## Optimum number of tiers for random wiring in a stacked chip

A chip holds $N$ gates on $m$ identical square tiers. Each tier is a square lattice of $L\times L$ sites with one gate per site, so that $N=mL^2$. All lengths are measured in gate pitches, the pitch being the distance between neighbouring sites of a tier. The model has three premises.

1. A wire follows a shortest path along the lattice axes. A step within a tier counts as length 1. A step between adjacent tiers can be made at any site and counts as length $h>0$, the vertical cost.
2. The wiring is random: the two ends of a wire are independent, and each is uniformly distributed over the $N$ sites.
3. The pitch and $h$ do not depend on $m$, and no area is set aside for wires or vertical connections.

The aim is to find the $m$ that minimises the mean wire length at fixed $N$ and $h$.

### Problem 1. Mean separation in a row

Two sites $i$ and $j$ are drawn independently and uniformly from a row numbered $1,\dots,n$. Find the probability $P_k$ that the gap between sites $k$ and $k+1$ lies between them, and from it the mean separation $d(n)=\langle|i-j|\rangle$.

**Solution.** A site lies at or below $k$ with probability $k/n$. The gap separates the two sites when one lies at or below $k$ and the other above it, which can happen in two orders:

$$P_k=2\,\frac{k}{n}\left(1-\frac{k}{n}\right). \tag{1}$$

The separation $|i-j|$ equals the number of gaps between the sites, so its mean is the sum of the $P_k$. With the sums of the first $n-1$ integers and of their squares,

$$d(n)=\frac{2}{n^2}\left[n\,\frac{n(n-1)}{2}-\frac{(n-1)n(2n-1)}{6}\right]=\frac13\left(n-\frac1n\right). \tag{2}$$

Replacing $d(n)$ by $n/3$ therefore overestimates it by $1/(3n)$, which is a fraction $1/n^2$ of $n/3$.

### Problem 2. Mean length in the stack

Find the mean wire length $\bar\ell(m)$ and its form for $L\gg1$. How does the result change if the two ends are required to be different gates?

**Solution.** Label a site by its column $X$, row $Y$ and tier $Z$. By premise 1 a wire has length

$$\ell=|X_1-X_2|+|Y_1-Y_2|+h\,|Z_1-Z_2|.$$

By premise 2 each coordinate is uniform over its range and independent between the two ends. Equation (2) applies to each term, twice with $n=L$ and once with $n=m$:

$$\bar\ell(m)=\frac23\left(L-\frac1L\right)+\frac h3\left(m-\frac1m\right),\qquad L=\sqrt{\frac Nm}. \tag{3}$$

For $L\gg1$, dropping the term $2/(3L)$ gives

$$\bar\ell(m)\simeq\frac23\sqrt{\frac Nm}+\frac h3\left(m-\frac1m\right). \tag{4}$$

Adding tiers shrinks the footprint and lowers the first term, while it raises the second. The vertical term vanishes for a single tier.

The two ends coincide with probability $1/N$, and such pairs contribute zero length. Excluding them multiplies Eq. (3) by $N/(N-1)$. This factor does not contain $m$ and leaves the optimum where it is.

Equation (3) was derived for whole numbers $L$ and $m$. From here on it also serves as the interpolation between such lattices, with $m$ a continuous variable in $1\le m\le N$.

### Problem 3. The optimum of a large stack

For $L\gg1$ and $m\gg1$, find the best number of tiers, the shape of the resulting stack and the reduction in length relative to a single tier.

**Solution.** Dropping both reciprocal terms of Eq. (3) leaves the leading form

$$\ell_0(m)=\frac{2L+hm}{3}=\frac23\sqrt{\frac Nm}+\frac{hm}{3}. \tag{5}$$

Its derivatives are

$$\ell_0'=-\frac13N^{1/2}m^{-3/2}+\frac h3,\qquad \ell_0''=\frac12N^{1/2}m^{-5/2}.$$

The second derivative is positive, so the single zero of the first, at $m^{3/2}=N^{1/2}/h$, is the minimum:

$$\boxed{m_0=N^{1/3}h^{-2/3}}. \tag{6}$$

At this point the side of a tier, the weighted height of the stack and the mean length all take the same value, denoted $a$:

$$\sqrt{\frac{N}{m_0}}=hm_0=\ell_0(m_0)=a,\qquad a=(Nh)^{1/3}. \tag{7}$$

The best stack is thus a cube when each tier is assigned the height $h$. Each of the three directions contributes $a/3$, so two thirds of the mean length lie within the tiers and one third is vertical.

A single tier with $N\gg1$ has $\bar\ell(1)\simeq\tfrac23N^{1/2}$. Stacking changes the growth of the mean length from $N^{1/2}$ to $N^{1/3}$, and

$$\frac{\ell_0(m_0)}{\bar\ell(1)}\simeq\frac32\,h^{1/3}N^{-1/6}. \tag{8}$$

The premises $L\gg1$ and $m\gg1$ hold at the optimum when $a\gg1$ and $m_0\gg1$, that is, for $N^{-1}\ll h\ll N^{1/2}$.

### Problem 4. Finite-size correction

Keep all terms of Eq. (3). Show that it has a single minimum $m_*$, find when that minimum lies inside the interval $1<m<N$, and obtain the first corrections to Eqs. (6) and (7).

**Solution.** Since $dL/dm=-L/(2m)$,

$$3m\,\frac{d\bar\ell}{dm}=h\left(m+\frac1m\right)-\left(L+\frac1L\right). \tag{9}$$

The function $s+1/s$ increases for $s\ge1$. As $m$ rises from 1 to $N$, $L$ falls from $N^{1/2}$ to 1, so the right side of Eq. (9) increases strictly and changes sign at most once. It is negative at $m=1$ and positive at $m=N$ when

$$\frac{2}{N+N^{-1}}<h<\frac{N^{1/2}+N^{-1/2}}{2}. \tag{10}$$

In this range $\bar\ell$ falls to a single interior minimum and then rises, and the best whole number of tiers is one of the two integers that bracket $m_*$. Above the range a single tier is best, and below it a single column of gates is best.

To locate the minimum, put $m=m_0x$, so that $L=ax^{-1/2}$ and $hm=ax$. Setting Eq. (9) to zero and dividing by $a$ gives

$$x+\frac{1}{m_0^2\,x}=x^{-1/2}+\frac{x^{1/2}}{a^2}.$$

Write $x=1+\delta$ and keep first order in $\delta$, $a^{-2}$ and $m_0^{-2}$. Then $\delta+m_0^{-2}=-\delta/2+a^{-2}$, whence

$$m_*\simeq m_0\left[1+\frac23\left(\frac1{a^2}-\frac1{m_0^2}\right)\right]. \tag{11}$$

Because $\ell_0$ is stationary at $m_0$, this shift changes the length at second order. To first order the least length is Eq. (3) evaluated at $L=a$ and $m=a/h$:

$$\bar\ell(m_*)\simeq a-\frac{2+h^2}{3a}. \tag{12}$$

### Problem 5. Width of the minimum

Using Eq. (5), find the range of $m$ in which the mean length exceeds its least value by no more than a fraction $\varepsilon>0$.

**Solution.** With $u=(m/m_0)^{1/2}$, the side is $L=a/u$ and the weighted height is $hm=au^2$. Hence

$$\frac{\ell_0}{a}-1=\frac13\left(\frac2u+u^2\right)-1=\frac{(u-1)^2(u+2)}{3u}.$$

The relative excess is a function of $m/m_0$ in which $N$ and $h$ no longer appear separately. It equals $\varepsilon$ when

$$u^3-3(1+\varepsilon)u+2=0.$$

Substitute $u=2(1+\varepsilon)^{1/2}\cos\varphi$ and use $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$. The cubic becomes $\cos3\varphi=-(1+\varepsilon)^{-3/2}$. Its two positive roots give the ends of the range:

$$m_\pm=4(1+\varepsilon)\,m_0\cos^2\frac{\pi\mp\theta}{3},\qquad \theta=\arccos\left[(1+\varepsilon)^{-3/2}\right]. \tag{13}$$

Since $\ell_0$ is convex, every $m$ between $m_-$ and $m_+$ meets the tolerance.

### Problem 6. Load on the middle interface

The chip has $wN$ wires, that is, $w$ wires per gate. For even $m$, find the mean number $\nu$ of vertical connections per lattice site at the most heavily crossed interface between tiers.

**Solution.** A shortest path crosses an interface once if its ends lie on opposite sides, and otherwise does not cross it. The crossing probability is therefore Eq. (1) with $n=m$. It is greatest at $k=m/2$, where it equals $1/2$. On average $wN/2$ wires pass through this interface, which has $L^2=N/m$ sites, so

$$\nu=\frac{wm}{2}. \tag{14}$$

At the fixed pitch of premise 3, the interface area per connection is $1/\nu$ square pitches, and it falls in inverse proportion to the number of tiers.

### Problem 7. A sequentially built stack

A chip of $N=$ 100000 gates is built tier upon tier with vertical cost $h=$ 0.5. Under premises 1 to 3:

(a) Find the best number of tiers and the least mean length.

(b) Compare stacks of other heights, and find the range of tiers for the tolerance $\varepsilon=$ 0.1.

(c) Find the load on the middle interface of the best stack for an assumed $w=$ 1 wire per gate.

**Solution.** (a) Equation (10) requires $h$ to lie between 2.00 × 10⁻⁵ and 158, which it does. Equations (6) and (7) give

$m_0=$ 73.68 and $a=$ 36.84 pitches.

The expansion parameters of Problem 4 are $a^{-2}=$ 7.4 × 10⁻⁴ and $m_0^{-2}=$ 1.8 × 10⁻⁴. Equation (11) moves the optimum to $m_*\simeq$ 73.71, and Eq. (12) gives a least mean length of 36.82 pitches.

At the two bracketing integers, Eq. (3) yields 36.8208 pitches for 73 tiers and 36.8201 pitches for 74 tiers. The second is smaller, so the best whole number is 74, with $L=$ 36.76.

Rounding the side up to 37 sites gives a lattice of 101306 sites, enough to hold all the gates. The mean length between random sites of that lattice is 36.98 pitches.

(b) The table lists the two terms of Eq. (3) and their sum at the given $N$, in gate pitches.

| Tiers $m$ | Side $L$ | In-plane term | Vertical term | $\bar\ell(m)$ | $\bar\ell(m)/\bar\ell(1)$ |
|---|---|---|---|---|---|
| 1 | 316.2 | 210.82 | 0 | 210.82 | 1 |
| 2 | 223.6 | 149.07 | 0.25 | 149.32 | 0.708 |
| 4 | 158.1 | 105.41 | 0.62 | 106.03 | 0.503 |
| 8 | 111.8 | 74.53 | 1.31 | 75.84 | 0.360 |
| 32 | 55.9 | 37.26 | 5.33 | 42.58 | 0.202 |
| 74 | 36.8 | 24.49 | 12.33 | 36.82 | 0.175 |
| 256 | 19.8 | 13.14 | 42.67 | 55.81 | 0.265 |

The large-stack ratio of Eq. (8) is 0.175, in agreement with the row for 74 tiers. Four tiers already give 60 percent of the greatest possible saving $\bar\ell(1)-\bar\ell(m_*)$.

Equation (13) gives $m_-=$ 38.03 and $m_+=$ 133.79. Every stack of 39 to 133 tiers thus has a mean length within 10 percent of the minimum, and the lower end of this range uses about half the optimum number of tiers.

Compared with the falling in-plane term of Eq. (3), the rising vertical term is negligible for a few tiers but dominates for several hundred, as the figure shows for $N=$ 100000 and $h=$ 0.5. Their sum is least near 74 tiers, where the in-plane term is about twice the vertical one. The minimum is broad: the sum stays below the horizontal line, drawn 10 percent above $a$, from 39 to 133 tiers.

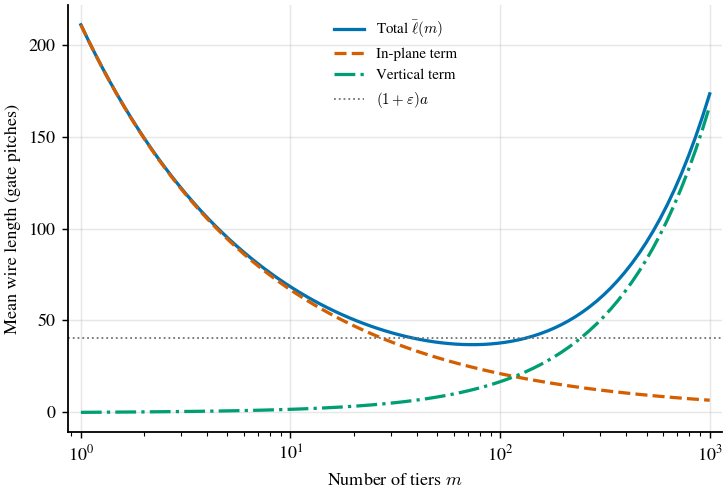

(c) With 74 tiers, Eq. (14) gives $\nu=$ 37 vertical connections per site at the middle interface. Each has an area of 0.0270 square pitches available, a square of side 0.164 pitch.

In this model the mean wire length of the chip is least with **74 tiers**, where it is **36.8 gate pitches**, against 210.8 pitches on a single tier.